# Isolation diffusion from both faces of a wafer: how much time does it save?

## Question

I am planning an aluminium isolation diffusion through an n-type silicon thyristor wafer of thickness $h$ = 200 µm. The p-type isolation wall has to run from one face to the other. My model is this:

- The wafer has a uniform donor concentration $N_B$ = 10¹⁴ cm⁻³ and contains no aluminium at the start.
- A maintained source holds the aluminium concentration just inside an exposed face at an assumed $N_0$ = 10¹⁷ cm⁻³ from $t=0$ on.
- The diffusion coefficient of aluminium is constant, with an assumed value $D$ = 10⁻¹¹ cm²/s in every run.
- The source windows are wide and aligned, so that diffusion is one-dimensional. The donors stay in place, and each aluminium atom counts as one acceptor.

The wall is closed when the lowest aluminium concentration along its depth reaches $N_B$.

1. How long does closure take with sources on both faces?
2. How long does it take with a source on one face, if a mask on the other face lets no aluminium through?
3. How do these times compare with driving a single junction to the same depth $h$ in a very thick silicon body?

## Answer

With two sources the wall closes in 115 hours. With one source and a masked opposite face it takes 459 hours, which is four times as long. The factor of four does not depend on the doping levels, as the derivation shows.

### The profile between two sources

Let $x$ run from one face ($x=0$) to the other ($x=h$), and let $C(x,t)$ be the aluminium concentration. The problem is

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad C(0,t)=C(h,t)=N_0,\qquad C(x,0)=0 .$$

With $\operatorname{erfc}(u)=\frac{2}{\sqrt{\pi}}\int_u^\infty e^{-s^2}ds$, the function $\operatorname{erfc}\!\big(x/(2\sqrt{Dt})\big)$ solves the diffusion equation. So do its shifted and mirrored copies. Add them with alternating signs:

$$C=N_0\sum_{n=0}^{\infty}(-1)^n\left[\operatorname{erfc}\frac{nh+x}{2\sqrt{Dt}}+\operatorname{erfc}\frac{(n+1)h-x}{2\sqrt{Dt}}\right].$$

This sum meets all the conditions:

- Inside the wafer every argument is positive and grows without bound as $t\to0$, so $C\to0$.
- At $x=0$ the second term of each bracket cancels the first term of the next one. What remains is $N_0\operatorname{erfc}(0)=N_0$.
- Replacing $x$ by $h-x$ swaps the two terms of each bracket, so the other face is also at $N_0$.

### Where the wall closes last

Compare $C(x,t+\tau)$ with $C(x,t)$ for some $\tau>0$. Both have the same face values, but the first starts from a positive profile and the second from zero. By the maximum principle the first stays larger inside the wafer, so $C$ rises with time at every interior depth.

Hence $\partial^2C/\partial x^2=(1/D)\,\partial C/\partial t\ge0$, and the profile is convex in $x$. It is also symmetric about $x=h/2$, so its minimum lies at the midplane. Define

$$z=\frac{h}{4\sqrt{Dt}} .$$

Setting $x=h/2$ in the sum gives the closure condition

$$2\sum_{n=0}^{\infty}(-1)^n\operatorname{erfc}\big[(2n+1)z\big]=\frac{N_B}{N_0}.$$

### 1. Sources on both faces

The leading term of the condition is

$$2\operatorname{erfc}(z)=\frac{N_B}{N_0}.$$

The concentration ratio is (10¹⁴ cm⁻³)/(10¹⁷ cm⁻³) = 0.00100, and the root is $z$ = 2.461.

The terms of the series alternate in sign and decrease in size. The relative error from dropping the rest is therefore less than $\operatorname{erfc}(3z)/\operatorname{erfc}(z)$ = 3.2 × 10⁻²².

Solving the definition of $z$ for the time gives

$$t_2=\frac{h^2}{16Dz^2}.$$

With $h$ = 0.0200 cm, the numerator is $h^2$ = 4.00 × 10⁻⁴ cm² and the denominator is $16Dz^2$ = 9.69 × 10⁻¹⁰ cm²/s. Therefore

**$t_2$ = 4.13 × 10⁵ s = 115 hours.**

### 2. Source on one face, mask on the other

The mask imposes zero flux, so $\partial C/\partial x=0$ at $x=h$. Imagine a wafer of thickness $2h$ with maintained sources on both of its faces. Its profile is symmetric about $x=h$, so its slope vanishes there. The half from $0$ to $h$ thus satisfies every condition of the one-sided problem.

The masked face plays the part of the midplane in a wafer twice as thick. The closure condition is the same series with the same root $z$, except that $h$ is replaced by $2h$:

$$z=\frac{2h}{4\sqrt{Dt_1}}\quad\Longrightarrow\quad t_1=\frac{h^2}{4Dz^2}=4t_2 .$$

Here $4Dz^2$ = 2.42 × 10⁻¹⁰ cm²/s, so

**$t_1$ = 1.65 × 10⁶ s = 459 hours.**

The second source saves $t_1-t_2$ = 344 hours, three quarters of the one-sided time. Since the complete series is the same in both cases, $t_2/t_1=1/4$ holds for any $0<N_B/N_0<1$ under the stated premises.

### 3. A single junction in a very thick body

Now let the silicon extend without limit beyond depth $h$. No face reflects the aluminium, and the profile is $C=N_0\operatorname{erfc}\!\big(x/(2\sqrt{Dt})\big)$. The junction reaches $h$ when

$$\operatorname{erfc}(w)=\frac{N_B}{N_0},\qquad w=\frac{h}{2\sqrt{Dt_\infty}},\qquad t_\infty=\frac{h^2}{4Dw^2}.$$

The root is $w$ = 2.327. With $4Dw^2$ = 2.17 × 10⁻¹⁰ cm²/s this gives

**$t_\infty$ = 1.85 × 10⁶ s = 513 hours.**

Compared with this case, the two-sided time is the fraction

$$\frac{t_2}{t_\infty}=\frac{w^2}{4z^2},$$

which equals 0.223. It is below one quarter because $z>w$: at the midplane each source has to supply only half of $N_B$.

The depths show the same thing. After the time $t_2$, a single front in a thick body has its junction at $2w\sqrt{Dt_2}$ = 94.5 µm, short of the midplane at 100 µm. Two such fronts would leave a gap of 10.9 µm between them, and the sum of their tails closes it.

Each single front drops below $N_B$ before it reaches the midplane, while the sum of the two just touches $N_B$ there. The curves show the aluminium concentration in the middle of the wafer at the time $t_2$, for $h$ = 200 µm, $N_0$ = 10¹⁷ cm⁻³ and $D$ = 10⁻¹¹ cm²/s.

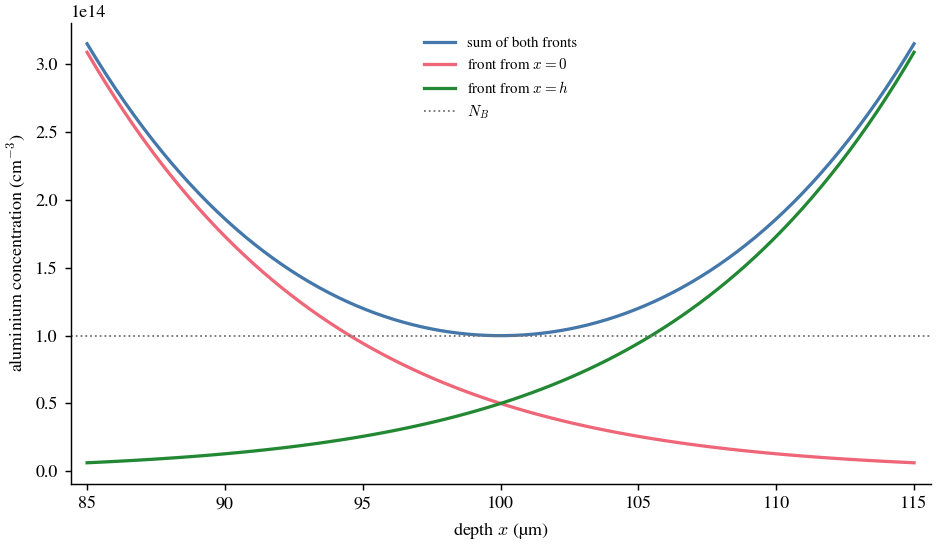

The three cases side by side:

| Arrangement | Closure condition, leading term | Time (hours) |
|---|---|---|
| Both faces exposed | $2N_0\operatorname{erfc}\!\big(h/(4\sqrt{Dt})\big)=N_B$ | 115 |
| One face exposed, other masked | $2N_0\operatorname{erfc}\!\big(h/(2\sqrt{Dt})\big)=N_B$ | 459 |
| One source, very thick body | $N_0\operatorname{erfc}\!\big(h/(2\sqrt{Dt})\big)=N_B$ | 513 |

For the wafer, the second row is the one-sided case to compare with. The third row has no back face.

### Check by a different series

The deficit $N_0-C$ is zero at both faces and starts at $N_0$ inside. Expanding it in sine modes, each of which decays at its own rate, gives at the midplane

$$\frac{C(h/2,t)}{N_0}=1-\frac{4}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{h^2}\right].$$

At $t=t_2$ this yields $C(h/2,t_2)$ = 1.000 × 10¹⁴ cm⁻³, which matches the donor concentration $N_B$.